# Dipole-coupling blue shift of an ordered Si-D monolayer

## Model and result

I model a complete Si-D monolayer on Si(111) as an infinite, flat triangular lattice with spacing $d$. Each site carries one Si-D bond along the surface normal $z$, represented by a point dipole. The silicon holds the sites in place and contributes no field of its own. Neighbouring bonds interact through their dipole fields alone, without retardation.

I use Gaussian units, so polarizabilities are volumes; the SI polarizability is $4\pi\varepsilon_0$ times the Gaussian one. Each bond has

- a stretch coordinate $q$ with effective mass $\mu$, dynamic charge $Z$ and isolated-bond angular frequency $\omega_0$;
- a vibrational dipole $P=Zq$, with static vibrational polarizability $\alpha_v=Z^2/(\mu\omega_0^2)$;
- an electronic dipole $p$, with polarizability $\alpha_e$, constant over the frequencies of the stretch.

All polarizabilities are components along $z$, and $\alpha_e,\alpha_v>0$. With

$$S=\sum_{j\neq 0}\frac{1}{r_j^3},$$

where $r_j$ is the distance from a chosen site to site $j$, the claim is that the in-phase stretch has the frequency $\Omega$ given by

$$\Omega^2=\omega_0^2\left[1+\frac{\alpha_v S}{1+\alpha_e S}\right].$$

Since $S>0$, the bracket exceeds 1 and the shift is to the blue. The reference $\omega_0$ belongs to one bond with no polarizable neighbours.

## Derivation 1: self-consistent local field

**Field of the neighbours.** A dipole $m$ along $z$ has the potential $mz/(\rho^2+z^2)^{3/2}$, where $\rho$ is the in-plane distance. Its normal field in the plane is

$$E_z=-\left.\frac{\partial}{\partial z}\frac{mz}{(\rho^2+z^2)^{3/2}}\right|_{z=0}=-\frac{m}{\rho^3}.$$

In the in-phase motion every site has the same total dipole $m=P+p$. Adding the neighbours to a uniform external normal field $E$, I get the local field

$$E_{\rm loc}=E-Sm.$$

**Response of one bond.** With time dependence $e^{-i\omega t}$, the undamped stretch obeys $\mu(\omega_0^2-\omega^2)q=ZE_{\rm loc}$. Multiplying by $Z$ and using the definition of $\alpha_v$ gives

$$P=\frac{\alpha_v\omega_0^2}{\omega_0^2-\omega^2}E_{\rm loc}.$$

The electrons add $p=\alpha_eE_{\rm loc}$. Hence $m=\alpha(\omega)E_{\rm loc}$ with

$$\alpha(\omega)=\alpha_e+\frac{\alpha_v\omega_0^2}{\omega_0^2-\omega^2}.$$

**Response of the layer.** I insert the local field and solve for $m$:

$$\frac{m}{E}=\frac{\alpha(\omega)}{1+S\alpha(\omega)}
=\frac{\alpha_e(\omega_0^2-\omega^2)+\alpha_v\omega_0^2}{(1+\alpha_eS)(\omega_0^2-\omega^2)+\alpha_vS\omega_0^2}.$$

A free oscillation has $m\neq0$ at $E=0$, so the denominator must vanish:

$$(1+\alpha_eS)(\omega^2-\omega_0^2)=\alpha_vS\omega_0^2.$$

Division by $1+\alpha_eS$ gives the stated $\Omega^2$.

I also check that the numerator does not cancel this zero. At $\omega=\Omega$ it equals

$$\alpha_v\omega_0^2\left(1-\frac{\alpha_eS}{1+\alpha_eS}\right)=\frac{\alpha_v\omega_0^2}{1+\alpha_eS}\neq0.$$

The response therefore has a pole at $\Omega$, and it separates into

$$\frac{m}{E}=\frac{\alpha_e}{1+\alpha_eS}+\frac{\alpha_v\omega_0^2}{(1+\alpha_eS)^2(\Omega^2-\omega^2)}.$$

The electronic polarizability enters the frequency shift through one factor $1/(1+\alpha_eS)$ and the pole strength through its square.

## Derivation 2: energy with the electrons eliminated

Here I start from the energy of the whole layer and look for its normal modes, with no driving field and no response function.

**Energy.** I take $N$ sites with periodic boundary conditions. Let $\mathbf P$ and $\mathbf p$ be the vectors of vibrational and electronic dipoles. The matrix $T$ contains the inverse cubes of all intersite distances, including those to periodic images, with the zero self-distance omitted. Two parallel dipoles side by side have the interaction energy $+m_im_j/r_{ij}^3$. The potential energy of one periodic cell is then

$$U=\frac{\mathbf P^2}{2\alpha_v}+\frac{\mathbf p^2}{2\alpha_e}+\frac12(\mathbf P+\mathbf p)^{\mathsf T}T(\mathbf P+\mathbf p).$$

The first term is the bond spring energy: $\mu\omega_0^2q^2/2=P^2/(2\alpha_v)$. The second is the work needed to polarize the electrons. The factor $1/2$ in the third counts each pair once. The kinetic energy is

$$K=\frac{\mu}{2Z^2}\dot{\mathbf P}^2=\frac{\dot{\mathbf P}^2}{2\alpha_v\omega_0^2}.$$

**Elimination.** The electrons have no inertia in this description, so $\mathbf p$ takes the value that minimizes $U$ at given $\mathbf P$:

$$\frac{\mathbf p}{\alpha_e}+T(\mathbf P+\mathbf p)=0
\quad\Rightarrow\quad
\mathbf p=-\alpha_e(1+\alpha_eT)^{-1}T\mathbf P.$$

Substitution leaves

$$U_{\rm eff}=\frac12\mathbf P^{\mathsf T}\left[\frac1{\alpha_v}+T-\alpha_eT(1+\alpha_eT)^{-1}T\right]\mathbf P.$$

All factors are functions of $T$ and commute. The last two terms combine as

$$T(1+\alpha_eT)^{-1}\left[(1+\alpha_eT)-\alpha_eT\right]=T(1+\alpha_eT)^{-1}.$$

**Normal modes.** Translation symmetry makes plane waves eigenvectors of $T$. For an allowed wave vector $\mathbf k$ the eigenvalue is

$$t(\mathbf k)=\sum_{j\neq0}\frac{\cos(\mathbf k\cdot\mathbf r_j)}{r_j^3},\qquad |t(\mathbf k)|\le S.$$

The Lagrange equation for that mode amplitude is

$$\frac{\ddot P_{\mathbf k}}{\alpha_v\omega_0^2}+\left[\frac1{\alpha_v}+\frac{t}{1+\alpha_et}\right]P_{\mathbf k}=0,$$

and therefore

$$\omega^2(\mathbf k)=\omega_0^2\left[1+\frac{\alpha_vt(\mathbf k)}{1+\alpha_et(\mathbf k)}\right].$$

The in-phase mode has $\mathbf k=0$ and $t=S$, which gives the stated result. The row sum of $T$ is $S$ for every $N$, so the limit of a large layer leaves this frequency unchanged.

**Minimum and band edge.** The elimination is a minimization if $1+\alpha_et>0$ for every mode. Because $|t|\le S$, the condition $\alpha_eS<1$ suffices. The stronger condition $(\alpha_e+\alpha_v)S<1$ also makes every $\omega^2(\mathbf k)$ positive, since the bracket equals $[1+(\alpha_e+\alpha_v)t]/(1+\alpha_et)$. Moreover,

$$\frac{d}{dt}\frac{t}{1+\alpha_et}=\frac1{(1+\alpha_et)^2}>0.$$

The in-phase stretch, having the largest $t$, therefore lies at the top of the vibrational band.

## Lattice sum and numbers

With primitive vectors at 60 degrees, squared distances are $d^2(m^2+mn+n^2)$, where $m$ and $n$ are now integers. I write $S=\sigma/d^3$, with

$$\sigma=\sum_{(m,n)\neq(0,0)}\frac1{(m^2+mn+n^2)^{3/2}}.$$

A positive integer $M$ is represented by $m^2+mn+n^2$ in $6\sum_{g|M}\chi(g)$ ways. Here $\chi(g)=1,-1,0$ for $g$ leaving remainder $1,2,0$ on division by 3. This theorem factorizes the absolutely convergent sum:

$$\sigma=6\,\zeta(3/2)\,L,\qquad L=\sum_{g=1}^{\infty}\frac{\chi(g)}{g^{3/2}}.$$

From $g^{-3/2}=(4/\sqrt\pi)\int_0^\infty u^2e^{-gu^2}du$ and the geometric series I obtain

$$L=\frac4{\sqrt\pi}\int_0^\infty\frac{u^2e^{-u^2}}{1+e^{-u^2}+e^{-2u^2}}\,du.$$

The value is $\sigma=$ 11.034.

For the model layer I assume a spacing $d=$ 3.8 Å, polarizabilities $\alpha_e=$ 1.5 Å$^3$ and $\alpha_v=$ 0.03 Å$^3$, and an isolated-bond wavenumber $\tilde\nu_0=\omega_0/(2\pi c)=$ 1500 cm$^{-1}$. All values below belong to this model.

| Quantity | Value |
|---|---|
| $S$ | 0.201 Å$^{-3}$ |
| $\alpha_eS$ | 0.302 |
| $\alpha_vS/(1+\alpha_eS)$ | 0.00463 |
| In-phase wavenumber | 1503.47 cm$^{-1}$ |
| Blue shift | 3.47 cm$^{-1}$ |
| Blue shift with $\alpha_e=0$ | 4.52 cm$^{-1}$ |

The sum $(\alpha_e+\alpha_v)S$ is below 1, so the minimum exists and all modes are stable. Electronic polarization reduces the shift because the electronic dipoles oppose the vibrational ones.

This reduction by the factor $1/(1+\alpha_eS)$ in $\Omega^2-\omega_0^2$ is plotted against the spacing $d$, as the blue shift for $\alpha_e=0$ and for $\alpha_e=$ 1.5 Å$^3$, with $\alpha_v=$ 0.03 Å$^3$ and $\tilde\nu_0=$ 1500 cm$^{-1}$ held fixed. Both shifts fall as the bonds move apart, and the two curves draw together because $\alpha_eS$ decreases as $d^{-3}$.

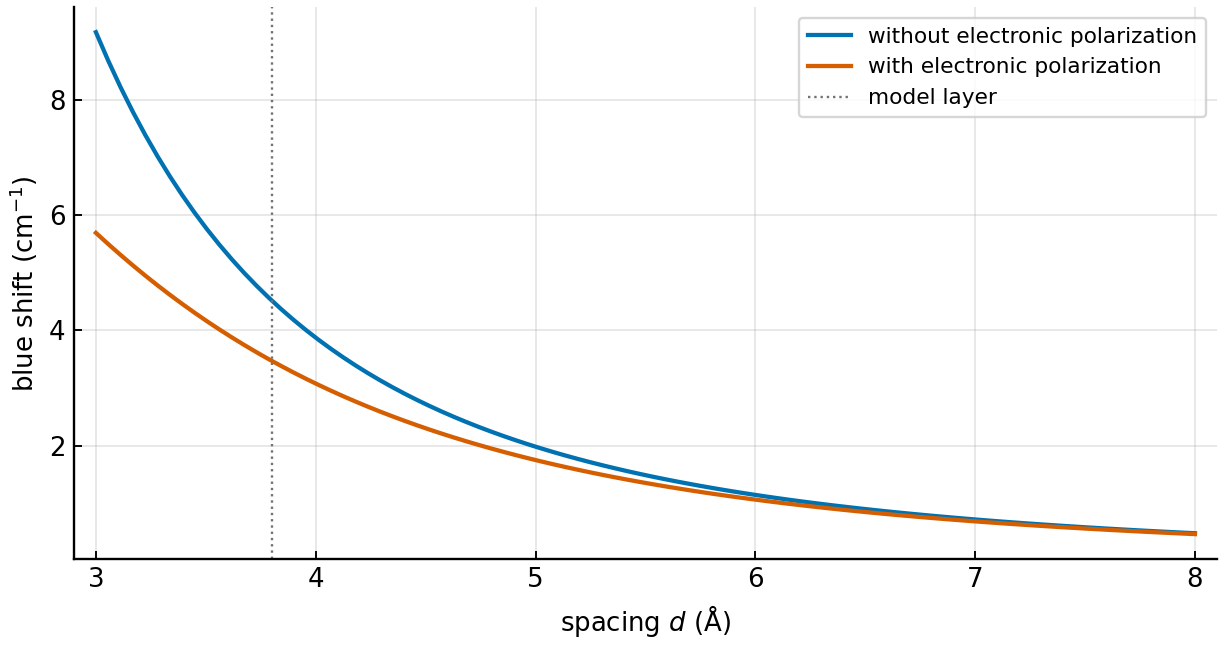

The mass dependence follows from $\alpha_v=Z^2/k_s$, where $k_s=\mu\omega_0^2$ is the bond force constant. At fixed $Z$, $k_s$, $\alpha_e$ and $d$, the ratio $\Omega/\omega_0$ does not depend on $\mu$. The shift itself scales as $\mu^{-1/2}$. If I halve the effective mass to model Si-H, the shift becomes 4.91 cm$^{-1}$.

## A cross-check between the routes

The energy route must also reproduce the pole strength of the first route. For in-phase motion I add $-E(P+p)$ to the energy per site. Minimization over $p$ now gives

$$P+p=\frac{P+\alpha_eE}{1+\alpha_eS}.$$

The effective force conjugate to $P$ contains $E/(1+\alpha_eS)$, so

$$P=\frac{\alpha_v\omega_0^2}{1+\alpha_eS}\,\frac{E}{\Omega^2-\omega^2}.$$

Inserting this into $P+p$ supplies the second factor $1/(1+\alpha_eS)$ and recovers the separated response of Derivation 1, including its electronic constant.

## What each route assumes

**Both routes** assume identical harmonic bonds, parallel normal point dipoles, instantaneous dipole fields, and a substrate that adds neither image fields nor mechanical coupling between bonds. Both use an electronic polarizability that is constant at the stretch frequency.

**The local-field route** assumes a linear response of each bond and the same dipole on every site. It needs $1+\alpha_eS\neq0$ to solve for the frequency, which positive $\alpha_e$ and $S$ guarantee. It requires no energy function. Its condition $1+S\alpha(\omega)=0$ keeps its form if another linear response $\alpha(\omega)$ replaces the undamped one.

**The energy route** assumes a conservative system and electrons that follow the nuclei at minimum energy. Its elimination for the whole layer needs $1+\alpha_et(\mathbf k)>0$ for every mode. It does not impose equal dipoles at the start: translation symmetry yields the in-phase motion as one normal mode, together with its place in the band.